Zero mode of spin-flip response: a five-orbital model of the nitrogen quartet

Without spin-orbit coupling the energy does not change when all spins are turned through the same angle, and the components M = 3/2 and M = 1/2 of a quartet are degenerate. In spin-flip linear response from an M = 3/2 determinant, this degeneracy appears as a root at zero frequency. We derive that root and its eigenvector for a class of density functionals. We then solve in closed form the smallest quartet model in which the eigenvector has a de-excitation part, and find what becomes of the root when that part is dropped.

1. The spin-flip equations

We set ħ = 1 and quote frequencies as energies. The one-electron Hamiltonian h is real and independent of spin. The interaction acts in cells k of the orbital space, defined by real projectors P_k. For a one-particle density matrix ρ, cell k holds n_k = tr(P_k ρ) electrons and the vector spin moment m_k = tr(P_k σ ρ), where σ stands for the three Pauli matrices. The energy is

E = tr(hρ) + W({n_k}, {|m_k|}).  (1)

W contains the Hartree and exchange-correlation energies. It depends on the lengths of the moments and not on their directions, so E is invariant under spin rotations. A local spin-density functional has this form, with the points of space as cells. Differentiating (1) with respect to ρ gives the Kohn–Sham operator

F = h + Σ_k P_k (U_k − ½ I_k m_k·σ),
U_k = ∂W/∂n_k,  I_k = −(2/|m_k|) ∂W/∂|m_k|.  (2)

We take the I_k to be finite, and we use (2) at each instant of the time evolution (the adiabatic approximation).

The reference Φ is a self-consistent determinant with real orbitals, all moments along z, and M = (N_α − N_β)/2 > 0. From here on m_k denotes the z component in the reference. The spatial operators F_α and F_β of the two spins commute with the projectors ρ_α and ρ_β onto their occupied orbitals, and by (2)

F_β − F_α = Σ_k I_k m_k P_k.  (3)

Four labels denote spatial orbitals: i is occupied with spin α, a is virtual with spin β, j is occupied with spin β, and b is virtual with spin α. Orbitals of different spin need not be orthogonal in space. A first-order change of a determinant connects occupied with virtual orbitals, so the block of the density change with row spin β and column spin α is

δρ = Σ X_ia |a⟩⟨i| + Σ Y_jb |j⟩⟨b|.  (4)

This expansion fixes the sign convention for Y. The amplitudes X belong to flips α → β, which lower M by one. The amplitudes Y belong to the reverse of flips β → α, which raise M by one.

The change (4) adds a transverse part to each moment. It leaves n_k and |m_k| unchanged to first order, and with them U_k and I_k. The same spin block of (2) therefore changes by

δF = −Σ_k I_k μ_k P_k,  μ_k = tr(P_k δρ).  (5)

The coefficient −I_k is the non-collinear kernel. By (3) it equals the difference of the α and β potentials in the cell, divided by m_k.

Let δρ vary with time τ as exp(−iωτ). Linearising the equation of motion i ∂ρ/∂τ = [F, ρ] gives

ω δρ = F_β δρ − δρ F_α + δF ρ_α − ρ_β δF.  (6)

With orbital energies ε and the differences d_ia = ε_a − ε_i and d′_jb = ε_b − ε_j, the matrix elements of (6) are

d_ia X_ia + ⟨a|δF|i⟩ = ω X_ia,
d′_jb Y_jb + ⟨j|δF|b⟩ = −ω Y_jb.  (7)

Collect the elements ⟨a|P_k|i⟩ in a column q_k and the elements ⟨j|P_k|b⟩ in a column q′_k. Then μ_k = q_k·X + q′_k·Y, and (7) becomes

AX + BY = ωX,  BᵀX + CY = −ωY,  (8)

A = diag(d) − Σ_k I_k q_k q_kᵀ,
B = −Σ_k I_k q_k q′_kᵀ,
C = diag(d′) − Σ_k I_k q′_k q′_kᵀ.

We abbreviate (8) as HZ = ωηZ. Here Z = (X, Y), H is the symmetric matrix with blocks A, B, Bᵀ and C, and η is diagonal with +1 on X and −1 on Y. A root with positive norm X·X − Y·Y is read as an excitation of energy ω with ΔM = −1. A root with negative norm is read as an excitation of energy −ω with ΔM = +1. The Tamm–Dancoff approximation (TDA) sets Y = 0 and keeps the equation AX = ωX.

2. The general statement

A rotation of all spins about y through a small angle ϑ produces δρ = (ϑ/2)(ρ_α − ρ_β). Drop the factor ϑ/2 and write

ρ_α − ρ_β = (1 − ρ_β)ρ_α − ρ_β(1 − ρ_α).

Comparison with (4) gives the vector Z⁰ with components

X⁰_ia = ⟨a|i⟩,  Y⁰_jb = −⟨j|b⟩.  (9)

For this vector μ_k = tr[P_k(ρ_α − ρ_β)] = m_k, so that (5) and (3) give δF = F_α − F_β. Letting each operator act on its own eigenfunction, we find

⟨a|δF|i⟩ = (ε_i − ε_a)⟨a|i⟩ = −d_ia X⁰_ia,
⟨j|δF|b⟩ = (ε_b − ε_j)⟨j|b⟩ = −d′_jb Y⁰_jb.

Both left sides of (7) vanish. Thus HZ⁰ = 0: the vector (9) solves the full spin-flip equations with ω = 0.

Its two parts have the squared lengths X⁰·X⁰ = N_α − tr(ρ_α ρ_β) and Y⁰·Y⁰ = N_β − tr(ρ_α ρ_β). The raising operator S₊ turns Φ into a sum of orthonormal determinants j → b with coefficients ⟨b|j⟩, so Y⁰·Y⁰ is also the squared norm of S₊Φ. With S² = S₋S₊ + S_z(S_z + 1) we obtain

X⁰·X⁰ − Y⁰·Y⁰ = 2M,  ⟨S²⟩ = M(M + 1) + Y⁰·Y⁰.  (10)

The zero mode has positive norm, and the weight of its de-excitation part equals the spin contamination of the reference.

Now add a uniform magnetic field of strength B₀ that couples to the spins and not to the orbital motion. We point it along −z, so that positive M is favoured. The added term is −ω_L S_z, with the Larmor frequency ω_L = g_e μ_B B₀ and g_e taken positive. At fixed occupations the orbitals and moments stay the same, while α levels fall and β levels rise by ω_L/2. Hence A becomes A + ω_L and C becomes C − ω_L, that is,

H → H + ω_L η.  (11)

Every root moves up by ω_L with its eigenvector unchanged, and Z⁰ belongs to ω = ω_L.

For the TDA, return to zero field. The two rows of HZ⁰ = 0 give

AX⁰ = −BY⁰,  X⁰ᵀAX⁰ = Y⁰ᵀCY⁰.  (12)

If S₊Φ = 0, then Y⁰ = 0 and X⁰ is a zero mode of A. For the converse we add a stability premise: H is positive semidefinite, and its null vectors are the multiples of Z⁰. Suppose that Ax = 0 for some x ≠ 0. The quadratic form of H then vanishes on (x, 0), which makes (x, 0) a null vector of H and hence a multiple of Z⁰. This requires Y⁰ = 0. For a stable reference, therefore, the TDA has a zero root if and only if S₊ annihilates Φ. Otherwise its lowest root ω_T is positive, and the Rayleigh principle with (10) and (12) bounds it:

0 < ω_T ≤ Y⁰ᵀCY⁰/(2M + Y⁰·Y⁰).  (13)

3. The model and its ground state

A nonzero Y⁰ needs at least one occupied β orbital and one virtual α orbital. For M = 3/2 this means at least four α electrons, one β electron and five spatial orbitals. The valence configuration 2s²2p³ of nitrogen, with one additional s function, has this size.

Take three p orbitals and two s functions, an inner one u and an outer one v, all orthonormal. The model is defined by three assumptions. All diagonal elements of h are zero. Its one off-diagonal element is ⟨u|h|v⟩ = −t, with t > 0. There is a single cell, spanned by u and the three p orbitals, with projector P and

W = −(I/4)|m|²,  I > 0.

By (2) the constant I is the I_k of this cell. The exchange splitting is Δ = Im, and

F_α = h − (Δ/2)P,  F_β = h + (Δ/2)P.

The p levels lie at −Δ/2 for spin α and at +Δ/2 for spin β. In the basis (u, v) the s block has the diagonal elements ∓Δ/2 and 0, with the upper sign for α, and the off-diagonal element −t. Define

R = √(t² + Δ²/16),  ζ = Δ/(4R),  c₊ = √((1 + ζ)/2),  c₋ = √((1 − ζ)/2),

so that t = R√(1 − ζ²) and 0 < ζ < 1 for Δ > 0. The eigenfunctions and levels of the s blocks are

s_α = c₊u + c₋v,  ε = −R(1 + ζ),
s_β = c₋u + c₊v,  ε = −R(1 − ζ),
r_α = c₋u − c₊v,  ε = +R(1 − ζ),
r_β = c₊u − c₋v,  ε = +R(1 + ζ).

Five spin orbitals have negative energy: s_α, s_β and the three p orbitals with spin α. Filling them gives the reference with M = 3/2.

The p electrons contribute 3 to the moment of the cell, and the s pair contributes c₊² − c₋² = ζ. Thus m = 3 + ζ, and ζ measures how far the open shell polarises the s pair. The self-consistency condition Δ = Im reads

4tζ = I(3 + ζ)√(1 − ζ²).  (14)

The function ζ/[(3 + ζ)√(1 − ζ²)] rises monotonically from 0 to infinity on the interval 0 < ζ < 1. Equation (14) therefore has one root there for every value of I/t.

The overlaps between occupied and virtual s orbitals of opposite spin are

⟨r_β|s_α⟩ = ζ,  ⟨s_β|r_α⟩ = −ζ.  (15)

By (10), ⟨S²⟩ = 15/4 + ζ². At any finite t the reference is not annihilated by S₊.

4. The full response in closed form

Four occupied α orbitals and four virtual β orbitals give 16 amplitudes X. There is one amplitude Y, for the pair (s_β, r_α). A flip feels the kernel through its matrix element of P, and this separates the 17 amplitudes into three groups.

The six flips s_α → p and p → r_β have no matrix element of P. Each is a solution by itself, with ω = R + 3Δ/4.

The nine flips p → p have the orbital energy difference Δ, and P acts on them as the unit matrix. Eight combinations, those with zero trace, do not feel the kernel and stay at ω = Δ. They carry orbital angular momentum 1 and 2 and stand for the ²P and ²D terms of p³, which are degenerate in this model.

The ninth combination is the sum of the flips p_x → p_x, p_y → p_y and p_z → p_z, divided by √3. We call its amplitude X_p. It couples to the amplitude X_s of the flip s_α → r_β and to Y. In the order (X_p, X_s, Y), the matrix elements of P form the column

G = (√3, q, q′),  q = c₊² = (1 + ζ)/2,  q′ = c₋² = (1 − ζ)/2.

The orbital energy differences are Δ and

d = 2R(1 + ζ) = Δq/ζ,  d′ = 2R(1 − ζ) = Δq′/ζ.

The coupled problem is three-dimensional, with

H = D − I GGᵀ,  D = diag(Δ, d, d′).  (16)

The general formula (9), with the overlaps (15), predicts the zero mode

Z⁰ = (√3, ζ, ζ).  (17)

We can verify this directly. The expressions for d and d′ give DZ⁰ = ΔG. Since q + q′ = 1, we also have G·Z⁰ = 3 + ζ = m. Hence

HZ⁰ = (Δ − Im)G = 0.

The condition for the zero mode is the self-consistency condition of the ground state. The norm of (17) is 3 + ζ² − ζ² = 3, which is the value 2M required by (10), whatever the polarisation.

To find the other roots, apply the matrix determinant lemma to (16):

det(H − ωη) = (Δ − ω) Q(ω) [1 − Iχ(ω)],

χ(ω) = 3/(Δ − ω) + q²/(d − ω) + q′²/(d′ + ω),

Q(ω) = (d − ω)(d′ + ω) = 4t² + Δω − ω².

The last form uses dd′ = 4t² and d − d′ = Δ. Over the common denominator Q, the two s terms of χ add up to (ζ/Δ)(4t² + Δω)/Q. Separating the value at ω = 0 from each part gives

Δ χ(ω) = m + 3ω/(Δ − ω) + ζω²/Q(ω).  (18)

Because I = Δ/m, the constant term cancels in 1 − Iχ, and

det(H − ωη) = ω(ω² − Δω − 12t²/m).  (19)

The three roots are

ω₀ = 0,  ω± = Δ/2 ± √(Δ²/4 + 12t²/m).  (20)

In a field, (11) turns them into ω_L and ω± + ω_L.

The model satisfies the stability premise. With γ = D^(−1/2)G, the matrix D^(−1/2) H D^(−1/2) equals 1 − Iγγᵀ. By (18), Iγ·γ = Iχ(0) = 1, so its eigenvalues are 0, 1 and 1. The 14 uncoupled amplitudes have positive diagonal elements. Hence H is positive semidefinite with a single null direction. The relation ZᵀHZ = ωZᵀηZ then shows that the norm of each nonzero root has the sign of that root. The positive root ω₊ is an excitation to M = 1/2, and the negative root ω₋ describes an excitation of energy −ω₋ to M = 5/2.

The zero root fixes the strength of the kernel. If the kernel is multiplied by a factor λ while the reference is kept, the determinant at ω = 0 becomes 4t²Δ(1 − λ), which vanishes for λ = 1 and for no other value. A collinear functional, in which W depends on the z component of the moment in place of its length, has the same reference but gives δF = 0 in (5). This is the case λ = 0, and the symmetric p flip then lies at Δ together with the other eight.

5. The Tamm–Dancoff approximation in closed form

Deleting the row and column of Y from (16) and using Δ = I(3 + ζ) leaves a 2 × 2 matrix with the elements

A_pp = Iζ,  A_ps = A_sp = −√3 Iq,  A_ss = Iq(m/ζ − q).

Acting on X⁰ = (√3, ζ), it gives

AX⁰ = Iζq′ (√3, q).  (21)

This is −BY⁰, as (12) requires. The origin of the remainder can be read from G·Z⁰. Of the moment m that has to turn with the spins, X⁰ carries 3 + ζq and Y⁰ carries ζq′. Without Y the kernel acts on a part of the moment, while the orbital energy differences still contain the splitting produced by all of it.

The trace and determinant of A are

T = I(ζ + mq/ζ − q²),  det A = I²m(1 − ζ²)/4.

Both are positive for 0 < ζ < 1, so both eigenvalues are positive. The lower one is

ω_T = ½ [T − √(T² − I²m(1 − ζ²))].  (22)

It cannot exceed A_pp = Iζ, which is less than Δ, so it lies below all uncoupled roots. The TDA thus places the M = 1/2 component of the quartet above the M = 3/2 reference. With C = d′ − Iq′², the general bound (13) takes the form

ω_T ≤ Iζq′(m − ζq′)/(3 + ζ²).  (23)

Let t grow at fixed I. Equation (14) gives ζ ≈ 3I/(4t), while T ≈ 3I/(2ζ) and det A → 3I²/4. To leading order in ζ, both (22) and the bound (23) become

ω_T ≈ Iζ/2 ≈ 3I²/(8t).  (24)

In this limit the displacement is of first order in ζ, although the spin contamination ζ² is of second order. The reason is that the weight ζ² in (13) is multiplied by C, which grows as 3I/(2ζ).

The opposite case of the general statement is obtained by removing u from the cell, so that P projects onto the p orbitals alone. The two s blocks are then equal, the s pair occupies the same spatial orbital with both spins, and S₊Φ = 0. Now m = 3, Δ = 3I and q = q′ = 0. The amplitude X_p decouples from the others, with A_pp = Δ − 3I = 0, and the TDA keeps the zero root.

6. Numbers

We return to the cell that contains u and take the assumed parameters I = 1 eV and t = 5 eV. All values below are properties of this model. Equation (14) gives ζ = 0.1559, from which

m = 3.156,  Δ = 3.156 eV,  R = 5.062 eV,  ⟨S²⟩ = 3.774.

The coupled problem (16) has q = 0.5779, q′ = 0.4221, d = 11.70 eV and d′ = 8.546 eV. For the vector (17), the orbital energy differences give

DZ⁰ = (5.466, 1.824, 1.332) eV,

and the kernel gives

−I G(G·Z⁰) = −(5.466, 1.824, 1.332) eV.

The two cancel row by row. The other roots (20) are excitations at ω₊ = 11.45 eV and −ω₋ = 8.299 eV. The eight doublet roots lie at 3.156 eV, and the six flips between s and p at 7.429 eV.

In the TDA the part ζq′ = 0.0658 of the moment is missing from the rotation. The lowest root (22) is ω_T = 67.2 meV, and the bound (23) is 67.2 meV. The doublet roots are the same in both treatments. Their distance from the M = 1/2 quartet root is therefore Δ = 3.156 eV in the full response and Δ − ω_T = 3.089 eV in the TDA.

In a field B₀ = 10 T the full equations put the quartet root at ω_L = 1.159 meV. The TDA puts it at ω_L + ω_T = 68.4 meV, which is 59 times the Larmor frequency. The offset ω_T does not depend on the field.

The table follows the zero-field TDA root through four assumed values of t at the same I. In every row the full equations have the root ω = 0, with norm 3.

t (eV) | ζ | ⟨S²⟩ − 15/4 | ω_T (meV) | bound (23) (meV) | Iζ/2 (meV)
2.5 | 0.315 | 0.0990 | 111.5 | 111.6 | 157.3
5 | 0.156 | 0.0243 | 67.19 | 67.22 | 77.93
10 | 0.0767 | 0.00588 | 35.82 | 35.82 | 38.35
20 | 0.0379 | 0.00144 | 18.36 | 18.36 | 18.97

In each row ω_T is positive and below the bound, as (13) requires for a stable reference with S₊Φ ≠ 0. The ratio of ω_T to the limiting form Iζ/2 rises from 0.709 in the first row to 0.968 in the last. By (24), the TDA root returns to zero as t → ∞, the limit in which the s pair loses its polarisation and the reference becomes a pure quartet.

The approach of the TDA root (22) to the limit (24) is plotted against t at I = 1 eV, with ζ found from (14) at each point. The root passes through a maximum and then falls towards the zero root of the full response, merging with Iζ/2 at large t. The bound (23) lies so close above ω_T over the whole range that the two curves can hardly be told apart.

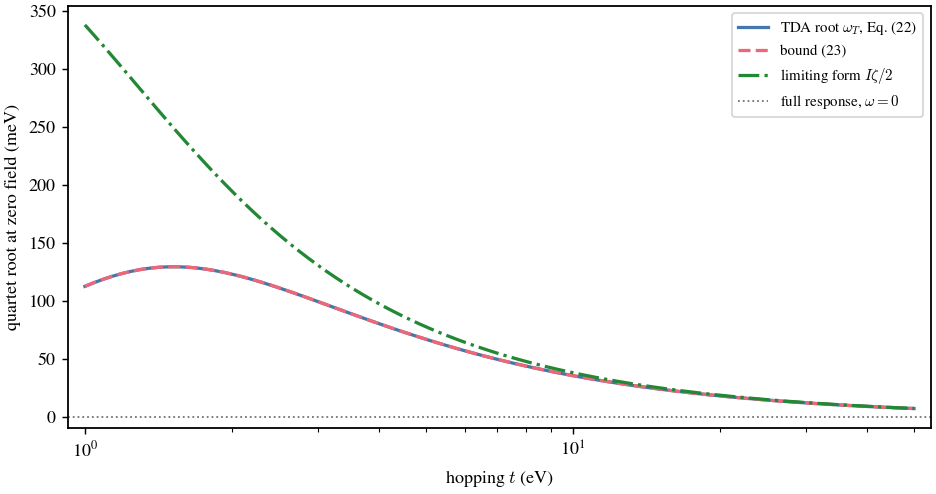

